# Low-temperature polar-optical mobility with several phonon modes

## Model and result

SI units are used, $e>0$, and $\mu$ is the drift speed per unit field. Premises:

1. The electrons are non-degenerate and occupy one isotropic parabolic band, $E=\hbar^2k^2/2m$, $\mathbf v=\hbar\mathbf k/m$. The response is linear in the field.
2. They scatter from a finite set of undamped, dispersionless longitudinal optical modes, $\omega_1\le\omega_2\le\dots$, and from nothing else. The modes are unscreened by carriers and in equilibrium, $N_j=1/(e^{\hbar\omega_j/k_BT}-1)$.
3. The couplings $\alpha_j$, defined below, are weak: $\sum_j\alpha_j\ll1$. The mobility is taken to lowest order in them, before the next limit.
4. The temperature is low: $\theta=k_BT/\hbar\omega_1\ll1$. Order symbols refer to $\theta\to0$ with bounded ratios $\alpha_j/\alpha_1$ and $\omega_j/\omega_1$.

The modes are the zeros of the lattice dielectric function, with strengths $c_j>0$:

$$\frac1{\varepsilon(\omega)}=\frac1{\varepsilon_\infty}-\sum_j\frac{c_j\,\omega_j^2}{\omega_j^2-\omega^2},\qquad \sum_jc_j=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}.\tag{1}$$

Here $\varepsilon_s$ and $\varepsilon_\infty$ are the static and high-frequency constants. The Fröhlich coupling of mode $j$ is

$$\alpha_j=\frac{e^2c_jk_j}{8\pi\varepsilon_0\hbar\omega_j},\qquad k_j=\sqrt{\frac{2m\omega_j}{\hbar}}.\tag{2}$$

The result, with a relative remainder $O(\theta)$, is

$$\boxed{\frac1\mu=\frac{m\gamma}{e}=\frac{2m}{e}\sum_j\frac{\alpha_j\omega_j}{e^{\hbar\omega_j/k_BT}-1}},\qquad \gamma=\sum_j2\alpha_j\omega_jN_j.\tag{3}$$

Write $x_j=E/\hbar\omega_j$ and $\Delta_j=\hbar(\omega_j-\omega_1)$. An electron is *slow* if $E<\hbar\omega_1$, so that it cannot emit, and *fast* otherwise. It is *thermal* if $E$ is of order $k_BT$.

## Route 1: Boltzmann equation in momentum space

### Rates

In a volume $V$, the Fröhlich matrix element for wave-vector transfer $q$ is

$$|M_j(q)|^2=\frac{e^2\hbar\omega_jc_j}{2\varepsilon_0Vq^2}=\frac{4\pi\alpha_j(\hbar\omega_j)^2}{Vk_jq^2}.$$

Upper signs denote absorption and lower signs emission: $E'=E\pm\hbar\omega_j$, $N_j^+=N_j$, $N_j^-=N_j+1$. With $u$ the cosine of the scattering angle, the golden rule gives

$$W_j^\pm=\frac{2\pi}{\hbar}N_j^\pm\,\frac{Vmk'}{4\pi^2\hbar^2}\int_{-1}^1|M_j|^2\,du=\alpha_j\omega_jN_j^\pm k_jk'\int_{-1}^1\frac{du}{k^2+k'^2-2kk'u}.\tag{4}$$

Let $\eta$ be the smaller of $k,k'$ divided by the larger. The last integral equals $(2/kk')\operatorname{artanh}\eta$, so

$$W_j^+=2\alpha_j\omega_jN_j\frac{\operatorname{arsinh}\sqrt{x_j}}{\sqrt{x_j}},\qquad W_j^-=2\alpha_j\omega_j(N_j+1)\frac{\operatorname{arsinh}\sqrt{x_j-1}}{\sqrt{x_j}},\tag{5}$$

with $W_j^-=0$ for $x_j<1$. The total rate is $\Gamma=\sum_j(W_j^++W_j^-)$. Since $\operatorname{arsinh}\sqrt x/\sqrt x=1-x/6+\dots$, a thermal electron has $\Gamma=\gamma\,[1+O(\theta)]$.

### Momentum kept in a collision

The mean of $u$ with the weight in (4) is

$$g(\eta)=\frac{1+\eta^2}{2\eta}-\frac1{2\operatorname{artanh}\eta}=\frac23\eta+O(\eta^3).$$

Comparison of power series gives $\eta\le\operatorname{artanh}\eta\le\eta/(1-\eta^2)$, hence $\eta/2\le g\le\eta$. The mean final velocity is $p\,\mathbf v$ with $p=gk'/k$:

$$p_j^+=\frac g\eta\le1,\qquad p_j^-=\eta g\le\frac{E'}{E}.\tag{6}$$

### Kinetic equation

Let $\mathbf F$ be the electric force on the electron and $f_0$ the Maxwell distribution. By isotropy the linear response has the form $f=f_0\,[1+\tau(E)\,\mathbf F\cdot\mathbf v/k_BT]$.

The driving term of the Boltzmann equation is $-f_0\,\mathbf F\cdot\mathbf v/k_BT$. By detailed balance the collision term is

$$\frac{f_0}{k_BT}\sum_{\mathbf k'}W_{\mathbf k\to\mathbf k'}\,\mathbf F\cdot[\mathbf v'\tau(E')-\mathbf v\,\tau(E)].$$

Equate the two and use (6):

$$\Gamma(E)\,\tau(E)=1+\sum_j\left[W_j^+p_j^+\,\tau(E+\hbar\omega_j)+W_j^-p_j^-\,\tau(E-\hbar\omega_j)\right].\tag{7}$$

Average $\mathbf v$ over $f$. With Maxwell averages $\langle\cdots\rangle$ and $\langle E\rangle=\tfrac32k_BT$,

$$\mu=\frac em\,\frac{\langle E\tau\rangle}{\langle E\rangle}.\tag{8}$$

### Solution at low temperature

Iteration of (7) adds the lifetimes $1/\Gamma$ of the states visited in succession, each weighted by the product of the preceding factors $p\le1$. At energies of order $\hbar\omega_1$, absorption alone keeps each lifetime within $O(1/\gamma)$. A fast electron descends by emission, and each return to a slow state has $p^-\le E'/(E'+\hbar\omega_1)<1/2$. A geometric series therefore bounds the sum, and $\tau=O(1/\gamma)$ at these energies.

For thermal $E$, (7) reads

$$\tau(E)=\frac1\Gamma+\sum_j\frac{W_j^+}{\Gamma}\,p_j^+\,\tau(E+\hbar\omega_j).$$

Three steps bound the sum on the right.

- At $E+\hbar\omega_j$ the emission rate (5) is at least of order $\alpha_1\omega_1\sqrt\theta$. The lifetime there, in units of $1/\gamma$, is $O(N_1/\sqrt\theta)$, which is exponentially small. So is the probability of a second absorption.
- Emission of any mode leaves $E'\le E+\Delta_j$. By (6), $p^-\le(E+\Delta_j)/\hbar\omega_1$, so $\gamma\tau(E+\hbar\omega_j)$ is at most of this order.
- Since $N_j/N_1\le e^{-\Delta_j/k_BT}$, the weight $W_j^+/\Gamma$ is $O(e^{-\Delta_j/k_BT})$. Also $(E+\Delta_j)\,e^{-\Delta_j/k_BT}\le E+k_BT$.

The sum is thus $O(\theta)/\gamma$, whatever the mode spacings, and $\tau=[1+O(\theta)]/\gamma$. Fast electrons have exponentially small weight in (8). Hence $\mu=(e/m\gamma)[1+O(\theta)]$, which is (3).

### The remainder for one mode

Drop the exponentially small terms. Then (7) gives $\tau(E+\hbar\omega)=p^-\tau(E)$. Absorption and re-emission share $\eta^2=x/(1+x)$, so $p^+p^-=g^2$ and

$$\gamma\tau=\frac{\gamma}{W^+(1-g^2)}=1+\frac x6+\frac{4x}9+O(x^2).$$

With $\langle Ex\rangle/\langle E\rangle=5\theta/2$,

$$\mu=\frac{e}{m\gamma}\left[1+\frac{55}{36}\,\theta+O(\theta^2)\right].\tag{9}$$

## Route 2: potential noise in real time and diffusion

No field is applied. The electron diffuses in the fluctuating potential $\phi$ of the lattice, and the Einstein relation converts diffusion into mobility.

### Noise

A charge density $\rho(q,\omega)$ produces the potential $\rho/\varepsilon_0\varepsilon(\omega)q^2$. The fluctuation–dissipation theorem gives the equilibrium spectrum

$$S(q,\omega)=\frac{2\hbar\,[N(\omega)+1]}{\varepsilon_0q^2}\operatorname{Im}\frac{-1}{\varepsilon(\omega)},$$

where $N(\omega)$ is the Bose function. From (1), with $\omega\to\omega+i0$,

$$\operatorname{Im}\frac{-1}{\varepsilon}=\frac\pi2\sum_jc_j\omega_j\,[\delta(\omega-\omega_j)-\delta(\omega+\omega_j)].$$

Integrate $S\,e^{-i\omega s}$ over $d\omega/2\pi$, use $N(-\omega)+1=-N(\omega)$, and transform $1/q^2$ to $1/4\pi r$. With (2), the correlation $C(r,s)=\langle\phi(\mathbf r,s)\phi(0,0)\rangle$ obeys

$$e^2C(r,s)=\sum_j\frac{\alpha_j(\hbar\omega_j)^2}{k_jr}\left[N_je^{i\omega_js}+(N_j+1)e^{-i\omega_js}\right].\tag{10}$$

### Survival of a plane wave

Take a thermal electron of velocity $\mathbf v$. To second order in $-e\phi$, its amplitude to stay in the same plane wave, averaged over the lattice, is $1-\Lambda t$ for $t\gg1/\omega_1$. The electron propagates freely between the two interactions, a time $s$ apart:

$$\Lambda=\frac{e^2}{\hbar^2}\int_0^\infty\!ds\int d^3r\,K(\mathbf r-\mathbf vs,s)\,C(r,s),\qquad K(\mathbf r,s)=\left(\frac{m}{2\pi i\hbar s}\right)^{3/2}e^{imr^2/2\hbar s}.\tag{11}$$

The shift $\mathbf vs$ absorbs the phase $e^{-i\mathbf k\cdot\mathbf r+iEs/\hbar}$ of the plane wave.

The propagator $K$ is a normalised Gaussian of variance $\sigma^2=i\hbar s/m$ per axis. The mean of $1/r$ over a Gaussian centred at distance $d=vs$ is the potential of a Gaussian charge:

$$\frac{\operatorname{erf}(d/\sqrt2\sigma)}{d}=\sqrt{\frac2\pi}\,\frac1\sigma\left(1-\frac{d^2}{6\sigma^2}+\dots\right)=\sqrt{\frac{2m}{i\pi\hbar s}}\left(1+\frac{iEs}{3\hbar}+\dots\right).$$

Insert this and (10) into (11):

$$\Lambda=\sum_j\alpha_j\omega_j^{3/2}\int_0^\infty\frac{ds}{\sqrt{i\pi s}}\left(1+\frac{iEs}{3\hbar}+\dots\right)\left[N_je^{i\omega_js}+(N_j+1)e^{-i\omega_js}\right].$$

For $\operatorname{Re}\lambda>0$, with principal roots,

$$\int_0^\infty\frac{e^{-\lambda s}}{\sqrt{i\pi s}}\,ds=(i\lambda)^{-1/2},$$

and an extra factor $s$ multiplies the result by $1/2\lambda$. The $N_j$ term has $\lambda\to-i\omega_j$ and gives $\omega_j^{-1/2}$. The $N_j+1$ term has $\lambda\to+i\omega_j$ and gives $-i\omega_j^{-1/2}$. To first order in $x_j$,

$$\Lambda=\sum_j\alpha_j\omega_j\left[N_j\left(1-\frac{x_j}6\right)-i(N_j+1)\left(1+\frac{x_j}6\right)\right].\tag{12}$$

The imaginary part shifts the energy by $\hbar\operatorname{Im}\Lambda$. This is a constant plus a relative change of mass of order $\sum_j\alpha_j$, dropped under premise 3.

Successive time intervals are taken as uncorrelated, so the amplitude is $e^{-\Lambda t}$. The survival probability decays at the rate $2\operatorname{Re}\Lambda=\gamma\,[1+O(\theta)]$. This rate comes from the $N_j$ terms: a free flight ends by absorption.

### Loss of velocity memory

The spatial spectrum of the noise is $1/q^2$. A jump between a short wave vector $\mathbf a$ and a long one $\mathbf b$ thus has the angular weight

$$\frac1{|\mathbf b-\mathbf a|^2}=\frac1{b^2}\left(1+\frac{2\,\mathbf a\cdot\mathbf b}{b^2}+\dots\right).$$

Average over the direction of the final vector, for absorption $\mathbf k\to\mathbf k'$ and for emission $\mathbf k'\to\mathbf k''$ into a slow state:

$$\overline{\mathbf k'}=\frac23\,\mathbf k,\qquad \overline{\mathbf k''}=\frac23\,\frac{k''^2}{k'^2}\,\mathbf k'.$$

A cycle slow → fast → slow multiplies the mean velocity by $4E''/9E'$, with $E'\ge\hbar\omega_1$. Further emissions within the cycle shorten the wave vector and cannot raise its mean.

The equilibrium ensemble is stationary, which has two consequences.

- The fraction of time spent as a fast electron is the Maxwell weight of $E>\hbar\omega_1$. It is exponentially small, and the mean velocity during that time is at most of order $v$.
- The flux into each slow state equals the flux out, which is $\gamma f_0$ at leading order. The return energies $E''$ are therefore thermal, whatever the mode spacings.

Each cycle thus reduces the mean velocity by a factor $O(\theta)$.

### Diffusion

The first flight contributes $(k_BT/m)\,e^{-\gamma t}$ to the velocity autocorrelation. Each later flight adds to its time integral with one more factor $O(\theta)$. The Green–Kubo formula gives

$$D=\int_0^\infty\langle v_z(t)v_z(0)\rangle\,dt=\frac{k_BT}{m\gamma}\,[1+O(\theta)].$$

The Einstein relation $\mu=eD/k_BT$ yields (3).

## What each route assumes

Both rest on premises 1–4. Their further inputs differ:

| | Route 1 | Route 2 |
|---|---|---|
| Lattice | Quantised modes with the Fröhlich matrix element | Dielectric function (1) and the fluctuation–dissipation theorem |
| Electron | Distribution over states of sharp energy | Plane wave with the free propagator |
| Dynamics | Independent golden-rule collisions | Second-order amplitude, uncorrelated intervals |
| Use of equilibrium | Detailed balance for each transition | Stationarity of the ensemble |
| Link to $\mu$ | Steady drift under a weak force | Green–Kubo formula and Einstein relation |

Route 1 needs level widths $\hbar\Gamma\ll k_BT$ for its sharp energies. Route 2 needs $|\Lambda|\ll\omega_1$, so that an interval can be long against $1/\omega_1$ and short against $1/|\Lambda|$. It also needs $\hbar\gamma\ll k_BT$ for the classical form of the velocity correlation. All three conditions follow from premise 3, because $\Gamma$, $\Lambda$ and $\gamma$ are linear in the couplings.

In both routes the modes add in $1/\mu$ for two reasons: each absorption rate is independent of energy at leading order, and re-emission erases the velocity up to $O(\theta)$. Equation (3) fixes the total to that order. A mode whose share of $\gamma$ is smaller than $O(\theta)$ lies within the remainder.

## Example: a model of β-Ga₂O₃ at 100 K

The compiled dielectric constants are $\varepsilon_s$ = 10.2 (along $a^*$, room temperature; Gopalan 2020) and $\varepsilon_\infty$ = 3.57 (isotropic value; Schubert 2016). The model assumes that both hold in every direction at 100 K. It has an assumed mass of 0.3 electron masses and one effective mode with an assumed energy of 44 meV. Equations (1)–(3) give:

| Quantity | Value |
|---|---|
| $c$ | 0.182 |
| $\alpha$ | 1.75 |
| $\theta$ | 0.196 |
| $N$ | 0.00610 |
| $1/\gamma$ | 0.700 ps |
| $\mu$ | 4100 cm²/(V s) |

Since $\alpha>1$, this parameter set lies outside premise 3. The mobilities in this section are the model's lowest-order terms in $\alpha$, not values for the crystal.

**Finite temperature.** The first-order factor in (9) is 1.30. That expansion extends the slow-electron $\tau$ to the fast electrons, which hold 6.9 % of the weight in (8). To allow for their emission, set $\tau=0$ above $2\hbar\omega$ and solve the two remaining equations (7) for $\tau(E)$ and $\tau(E+\hbar\omega)$. The average (8) then exceeds (3) by a factor 1.17, giving 4790 cm²/(V s).

**Two modes.** Divide the same strength $c$ equally between assumed modes at 34 and 54 meV, which keeps the mean phonon energy. Then $\alpha_1$ = 0.997, $\alpha_2$ = 0.791 and $\theta$ = 0.253. Equation (3) gives 2570 cm²/(V s), below its one-mode value, and the lower mode supplies 89 % of $\gamma$. The total strength and the mean phonon energy therefore do not determine the low-temperature mobility.

One mode at 44 meV is compared with two at 34 and 54 meV in the plot of the lowest-order mobility (3) against temperature, with $c$ = 0.182 and the mass of 0.3 electron masses held fixed. The two-mode mobility lies below the one-mode value throughout, and their ratio departs further from unity on cooling. It approaches the curve for the lower mode alone, of strength $c/2$, because the occupation of the upper mode falls faster.

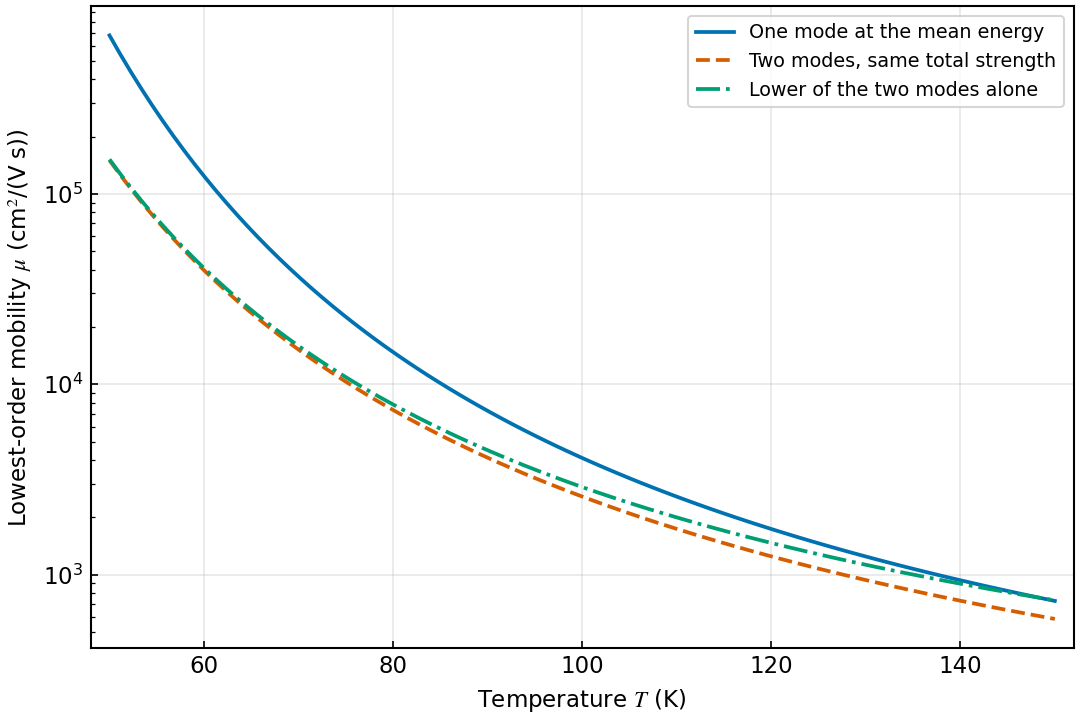

